# Adding a reactant at constant pressure: when the shift reverses

**Conventions.** One reaction runs in an ideal-gas mixture. Stoichiometric numbers $\nu_i$ are negative for reactants, positive for products and zero for inert species; both signs occur. With supplied amounts $a_i$ and extent $\xi$,

$$n_i=a_i+\nu_i\xi,\qquad n=\sum_i n_i,\qquad x_i=\frac{n_i}{n},\qquad \Delta\nu=\sum_i\nu_i .$$

All $n_i$ are positive at equilibrium. "Adding $j$" means raising $a_j$ with the other $a_i$ fixed, then letting the mixture re-equilibrate. Subscripts $\xi$ on $G$ and $A$ denote derivatives at fixed $a_i$. The chemical potentials are

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{x_iP}{P^\circ}.$$

## Problem 1: slope and curvature of $G$

At fixed $T,P$, find $G_\xi$ and $G_{\xi\xi}$, and show that $G_{\xi\xi}>0$.

**Solution.** At fixed $T,P$, $dG=\sum_i\mu_i\,dn_i$ and $dn_i=\nu_i\,d\xi$, so

$$G_\xi=\sum_i\nu_i\mu_i .$$

Since $\ln x_i=\ln n_i-\ln n$,

$$\left(\frac{\partial\mu_i}{\partial n_k}\right)_{T,P}=RT\left(\frac{\delta_{ik}}{n_i}-\frac1n\right).$$

Multiplying by $\nu_i\nu_k$ and summing gives

$$G_{\xi\xi}=RT\left(\sum_i\frac{\nu_i^2}{n_i}-\frac{(\Delta\nu)^2}{n}\right)
=RT\sum_i n_i\left(\frac{\nu_i}{n_i}-\frac{\Delta\nu}{n}\right)^2 .$$

The second form follows by expanding the square. It vanishes only if all $\nu_i/n_i$ are equal, which is impossible when the $\nu_i$ have both signs. Hence $G_{\xi\xi}>0$: a root of $G_\xi=0$ is a stable minimum, and there is at most one.

## Problem 2: response to an addition

Find $d\xi/da_j$ along the equilibrium states at fixed $T,P$.

**Solution.** Equilibrium requires $G_\xi(\xi,a_1,a_2,\dots)=0$ before and after the addition. Therefore

$$G_{\xi\xi}\,d\xi+\left(\frac{\partial G_\xi}{\partial a_j}\right)_{\xi}da_j=0 .$$

At fixed $\xi$, $dn_j=da_j$ and the other amounts stay put. Problem 1 then gives

$$\left(\frac{\partial G_\xi}{\partial a_j}\right)_{\xi}=\sum_i\nu_iRT\left(\frac{\delta_{ij}}{n_i}-\frac1n\right)=RT\left(\frac{\nu_j}{n_j}-\frac{\Delta\nu}{n}\right),$$

$$\boxed{\left(\frac{d\xi}{da_j}\right)_{T,P}=-\frac{RT}{G_{\xi\xi}}\left(\frac{\nu_j}{n_j}-\frac{\Delta\nu}{n}\right)}$$

The amounts on the right are equilibrium amounts.

## Problem 3: the reversal criterion

When does adding a reacting species $j$ make the reaction produce still more $j$?

**Solution.** The reaction produces $\nu_j\,d\xi$ of $j$. From Problem 2,

$$\nu_j\frac{d\xi}{da_j}=\frac{RT}{G_{\xi\xi}\,n_j}\left(\nu_j\Delta\nu\,x_j-\nu_j^2\right).$$

The prefactor is positive, so production requires $\nu_j\Delta\nu\,x_j>\nu_j^2$. This needs $\nu_j\Delta\nu>0$; division by that positive product gives

$$\boxed{\nu_j\ \text{and}\ \Delta\nu\ \text{share their sign, and}\quad x_j>\frac{\nu_j}{\Delta\nu}}$$

Because $x_j<1$, the condition can be met only if $|\Delta\nu|>|\nu_j|$.

## Problem 4: the same addition at fixed volume

Show that no reversal occurs at fixed $T,V$.

**Solution.** The potential is now the Helmholtz energy $A$, with $A_\xi=\sum_i\nu_i\mu_i$. Inserting $P=nRT/V$,

$$\mu_i=\mu_i^\circ+RT\ln\frac{n_iRT}{VP^\circ},\qquad \left(\frac{\partial\mu_i}{\partial n_k}\right)_{T,V}=RT\,\frac{\delta_{ik}}{n_i}.$$

The terms in $1/n$ are gone. Repeating Problem 2 with $A_{\xi\xi}=RT\sum_i\nu_i^2/n_i$,

$$\nu_j\left(\frac{d\xi}{da_j}\right)_{T,V}=-\frac{\nu_j^2/n_j}{\sum_i\nu_i^2/n_i}.$$

For a reacting species this lies strictly between $-1$ and $0$: part of the addition is consumed, never all of it. The reversal at fixed pressure thus comes from the term $\Delta\nu/n$, that is, from the dilution of all species as the volume adjusts.

## Problem 5: reading the threshold from the feed

Let $r=\nu_j/\Delta\nu$ with $0<r<1$. Show that the criterion can be checked without solving for $\xi$, and locate the turning point.

**Solution.** Let $a=\sum_i a_i$, so $n=a+\Delta\nu\,\xi$. Then

$$n_j-rn=a_j-ra+(\nu_j-r\Delta\nu)\xi=a_j-ra .$$

The extent cancels. Hence $x_j>r$ at equilibrium exactly when $a_j/a>r$ in the feed.

Adding an amount $\delta$ of $j$ raises $a_j-ra$ by $(1-r)\delta>0$, so the threshold is crossed at most once, from below. For a reactant, $\xi$ rises before the crossing and falls after it. Its maximum lies at $a_j=ra$, or

$$a_j=\frac{r}{1-r}\sum_{i\ne j}a_i .$$

## Problem 6: hydrogenation of toluene

Apply the criterion to each species of the gas reaction

$$\mathrm{C_7H_8}+3\,\mathrm{H_2}\rightleftharpoons\mathrm{C_7H_{14}}$$

(toluene T, hydrogen H, methylcyclohexane M), treated as an ideal-gas mixture. Which feed of toluene and hydrogen gives the largest extent when the hydrogen supply is fixed?

**Solution.** Here $\nu_T=-1$, $\nu_H=-3$, $\nu_M=1$ and $\Delta\nu=-3$.

- **Toluene:** the signs agree and $\nu_T/\Delta\nu=1/3$. Reversal occurs for $x_T>1/3$.
- **Hydrogen:** the signs agree, but $\nu_H/\Delta\nu=1$ cannot be exceeded. No reversal.
- **Methylcyclohexane:** the signs differ. No reversal.

For toluene, Problem 2 becomes

$$\left(\frac{d\xi}{da_T}\right)_{T,P}=\frac{1/x_T-3}{1/x_T+9/x_H+1/x_M-9}.$$

The denominator is $nG_{\xi\xi}/RT>0$, so the numerator sets the sign. With no methylcyclohexane in the feed and $r=1/3$, Problem 5 puts the maximum at $a_T=a_H/2$. The feed of largest extent is therefore T : H = 1 : 2, not the stoichiometric 1 : 3.

## Problem 7: following the reversal in numbers

A feed holds 3 mol of hydrogen and $t$ mol of toluene at fixed $T,P$. Take an assumed equilibrium quotient $K_x=x_M/(x_Tx_H^3)=$ 5. Tabulate $\xi$ against $t$. Then compare raising $t$ from 3 to 6 at fixed pressure with the same addition at fixed volume.

**Solution.** Setting $G_\xi=0$ gives $K_x=K(P/P^\circ)^3$ with $RT\ln K=-\sum_i\nu_i\mu_i^\circ$, so $K_x$ is constant at fixed $T,P$. With $\xi$ in mol and $a_H$ the hydrogen supply in mol,

$$\xi\,(t+a_H-3\xi)^3=K_x\,(t-\xi)(a_H-3\xi)^3 .$$

The root with all amounts positive, and the slope from Problem 6, are:

| $t$ / mol | $t/(t+a_H)$ | $\xi$ / mol | $x_T$ at equilibrium | $d\xi/dt$ |
|---|---|---|---|---|
| 1 | 0.250 | 0.512 | 0.198 | 0.128 |
| 1.50 | 0.333 | 0.536 | 0.333 | 0 |
| 3 | 0.500 | 0.488 | 0.554 | −0.0416 |
| 6 | 0.667 | 0.377 | 0.715 | −0.0313 |

The slope changes sign where $x_T=1/3$, and there the feed fraction is also $1/3$.

**Fixed pressure.** Between the last two rows, 3.00 mol of toluene is added. The extent falls by 0.111 mol, so the equilibrium amount of toluene rises by 3.11 mol, more than was added.

**Fixed volume.** Start from the same state at $t=$ 3 mol and hold $T,V$. By Problem 4, $\sum_i\nu_i\mu_i=0$ now keeps $n_M/(n_Tn_H^3)$ constant. The extent rises from 0.488 to 0.580 mol, and the amount of toluene rises by 2.91 mol, less than was added.

The comparison of the same addition at fixed pressure and at fixed volume is plotted as the extent $\xi$ against the toluene supply $t$, with $a_H=$ 3 mol throughout. One curve keeps $K_x=$ 5, the other keeps the volume of the common equilibrium state at $t=$ 3 mol. At fixed pressure the extent peaks at $t=a_H/2=$ 1.50 mol and then falls, whereas at fixed volume it keeps rising.

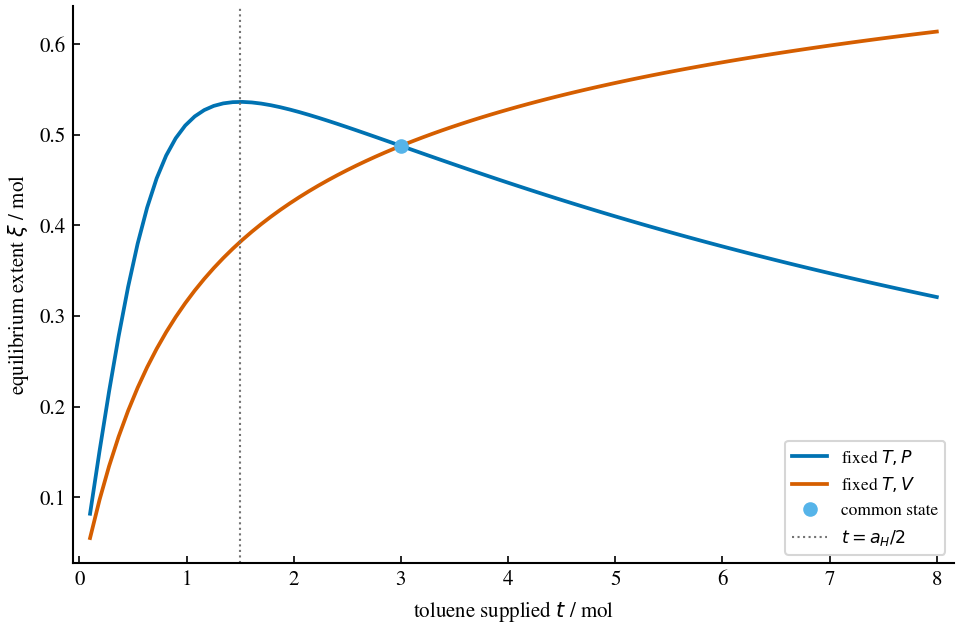

In this model mixture, the same addition to the same equilibrium state drives the reaction backward at fixed pressure and forward at fixed volume.